# Which way do the one-phonon widths of a split doublet move when I change the splitting, the temperature or the lattice?

I am modelling a luminescent defect in a semiconductor crystal. Its excited state is a doublet with an assumed splitting of 29 cm⁻¹, so it gives two lines: R1 from the lower level and R2 from the upper one.

My guess is that a larger splitting sharpens both lines, because suitable phonons become scarce, and that heavier atoms do the same, because they vibrate less. Suppose I raise the temperature, splitting, sound velocity, atomic mass or coupling by 10 %, one at a time. What happens to the widths at 10 K and at 80 K?

## Answer

Your first guess holds for R1 below a crossover temperature and fails for R2. The second has the wrong sign if the elastic modulus stays fixed.

### Model and widths

Call the ground level $g$ and the excited levels 1 and 2, with $E_2-E_1=D>0$. The defect is small compared with the phonon wavelength and couples to the local strain $\epsilon$ through $(V|2\rangle\langle1|+V^*|1\rangle\langle2|)\,\epsilon$.

The crystal has volume $\Omega$, density $\rho$ and temperature $T$. Its three acoustic branches share the same $V$ and the dispersion $\omega=vq$, with a cutoff above $D/\hbar$. This coupling is the model's sole source of broadening, and it is weak: each width $\Delta\nu$ satisfies $h\Delta\nu\ll D,\,kT$.

One mode contributes the strain $\sqrt{\hbar\omega/(2\rho\Omega v^2)}\,(b+b^\dagger)$, where $b^\dagger$ creates a phonon. There are $3\Omega\omega^2/(2\pi^2v^3)$ modes per unit angular frequency. Fermi's golden rule at $\omega=D/\hbar$ gives the spontaneous emission rate

$$W_0=\frac{2\pi}{\hbar^2}|V|^2\,\frac{\hbar\omega}{2\rho\Omega v^2}\,\frac{3\Omega\omega^2}{2\pi^2v^3}=\frac{3|V|^2D^3}{2\pi\rho v^5\hbar^4}.$$

The thermal downward and upward rates are

$$W_\downarrow=W_0(n+1),\qquad W_\uparrow=W_0n,\qquad n=\frac1{e^x-1},\qquad x=\frac{D}{kT}.$$

If the levels have total out-rates $\Gamma$, the optical coherence between $g$ and $i$ decays as $e^{-(\Gamma_g+\Gamma_i)t/2}$. Its Fourier transform is a Lorentzian whose full width at half maximum, in hertz, is $(\Gamma_g+\Gamma_i)/2\pi$. Here $\Gamma_g=0$, so

$$\boxed{\Delta\nu_1=\frac{W_0\,n}{2\pi},\qquad \Delta\nu_2=\frac{W_0\,(n+1)}{2\pi}}$$

For $kT\ll D$, R2 keeps the direct-emission width $W_0/2\pi$, while level 1 empties at the activated rate $W_0e^{-D/kT}$. That absorption is the first step of the Orbach process. The subsequent emission restores the population of level 1 but not its optical coherence, so the round trip adds no further width.

For $kT\gg D$, $n\to kT/D$, and both widths become linear in temperature:

$$\Delta\nu_{1,2}\simeq\frac{3|V|^2D^2kT}{4\pi^2\rho v^5\hbar^4}.$$

### Predictions by reasoning

For each parameter $p$, define the exponent $s_p=\partial\ln\Delta\nu/\partial\ln p$. A positive exponent means broadening.

**Temperature.** Heating acts through $n$. Since $dn/dx=-n(n+1)$,

$$s_T^{(1)}=x(n+1)>1,\qquad 0<s_T^{(2)}=xn<1.$$

The bounds follow from $1-e^{-x}<x<e^x-1$. Both lines gain the same number of hertz, because their difference is $W_0/2\pi$, so the narrower R1 gains more in proportion.

**Splitting, at fixed $V$.** Two effects compete. The occupation falls, as you expected, but $W_0$ grows as $D^3$: two powers come from the number of modes and one from the squared strain per mode. Because $n$ depends on $D/T$,

$$s_D=3-s_T.$$

For R2 this lies between 2 and 3, so R2 broadens at every temperature. For R1, $x(n+1)=x/(1-e^{-x})$ rises monotonically from 1 and passes 3 at $x^*=$ 2.82. A small increase in splitting therefore narrows R1 below $T^*=D/(kx^*)=$ 14.8 K and broadens it above.

The exponent of R1 changes sign at $T^*$, while that of R2 stays positive, in this plot of $s_D$ against temperature for a splitting of 29 cm⁻¹ with $V$, $\rho$ and $v$ held fixed. On heating, R1 rises from negative values and R2 falls from nearly 3, and both approach 2, the $D^2$ law of the high-temperature widths.

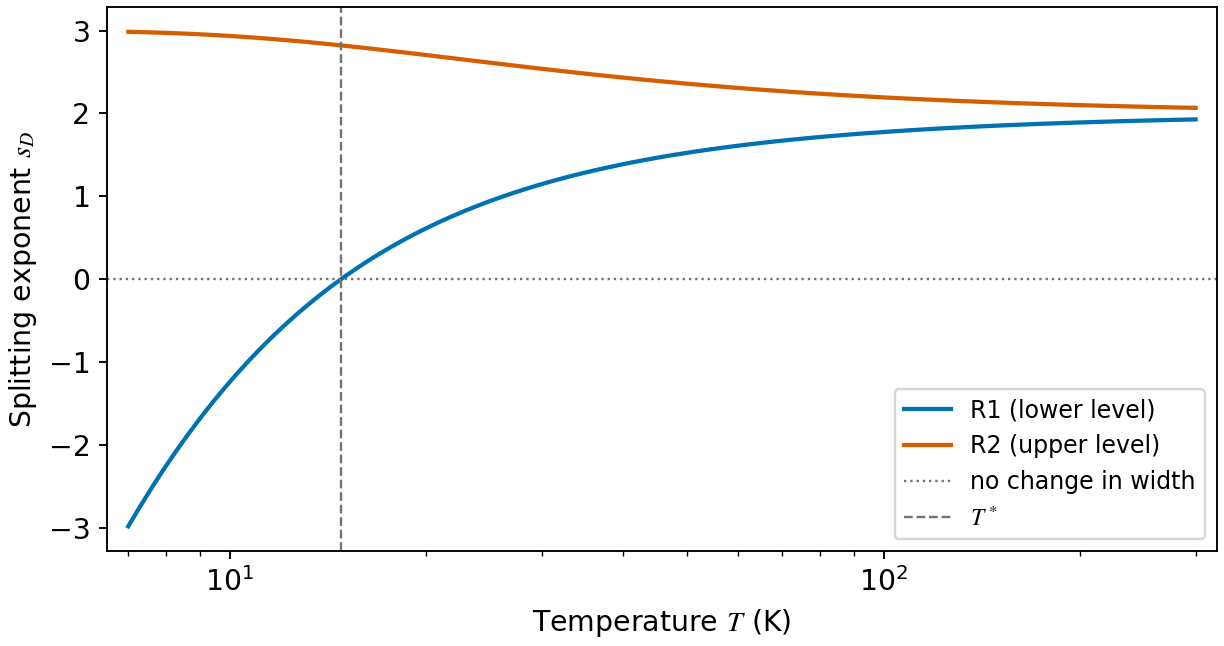

**Sound velocity, at fixed $\rho$.** A stiffer lattice has less squared strain per mode ($v^{-2}$) and fewer resonant modes ($v^{-3}$). Both lines narrow, with $s_v=-5$.

**Atomic mass.** Hold the volume, $D$, $V$ and the modulus $\rho v^2$ fixed. The strain per mode is then unchanged, but $v\propto\rho^{-1/2}$ raises the number of resonant modes. Both lines broaden, with $s_\rho=3/2$.

**Coupling.** The golden rule gives $s_V=2$ for both lines.

### Calculation

Take the assumed model values $\rho=$ 4000 kg/m³, $v=$ 7000 m/s and $|V|=$ 50 meV. With $D=$ 3.60 meV they give $W_0=$ 7.04 × 10⁸ s⁻¹ and these starting values:

| | R1, 10 K | R2, 10 K | R1, 80 K | R2, 80 K |
|---|---|---|---|---|
| Width (MHz) | 1.76 | 114 | 164 | 276 |
| $s_T$ | 4.24 | 0.0653 | 1.28 | 0.762 |
| $s_D$ | −1.24 | 2.93 | 1.72 | 2.24 |

In each case $h\Delta\nu$ is below a thousandth of both $D$ and $kT$, which meets the weak-coupling premise.

Now raise one parameter by the fraction $\delta=$ 10 %. The next table gives the percentage change in width from the boxed formulas. In brackets is the estimate $(1+\delta)^s-1$, with $s$ frozen at its starting value.

| Raised | R1, 10 K | R2, 10 K | R1, 80 K | R2, 80 K |
|---|---|---|---|---|
| $T$ | 47.2 (49.8) | 0.7 (0.6) | 12.9 (13.0) | 7.6 (7.5) |
| $D$ | -12.8 (-11.1) | 32.4 (32.3) | 17.6 (17.8) | 23.9 (23.8) |

The same increase in splitting narrows R1 at 10 K and broadens it at 80 K, as predicted for temperatures on opposite sides of $T^*$.

The other three changes act through $W_0$ and scale all four widths by a common factor:

- The higher sound velocity narrows them by 37.9 %.
- The heavier atoms broaden them by 15.4 %.
- The stronger coupling broadens them by 21.0 %.

These three leave the ratio $\Delta\nu_1/\Delta\nu_2=e^{-D/kT}$ unchanged, whereas heating raises it and a larger splitting lowers it.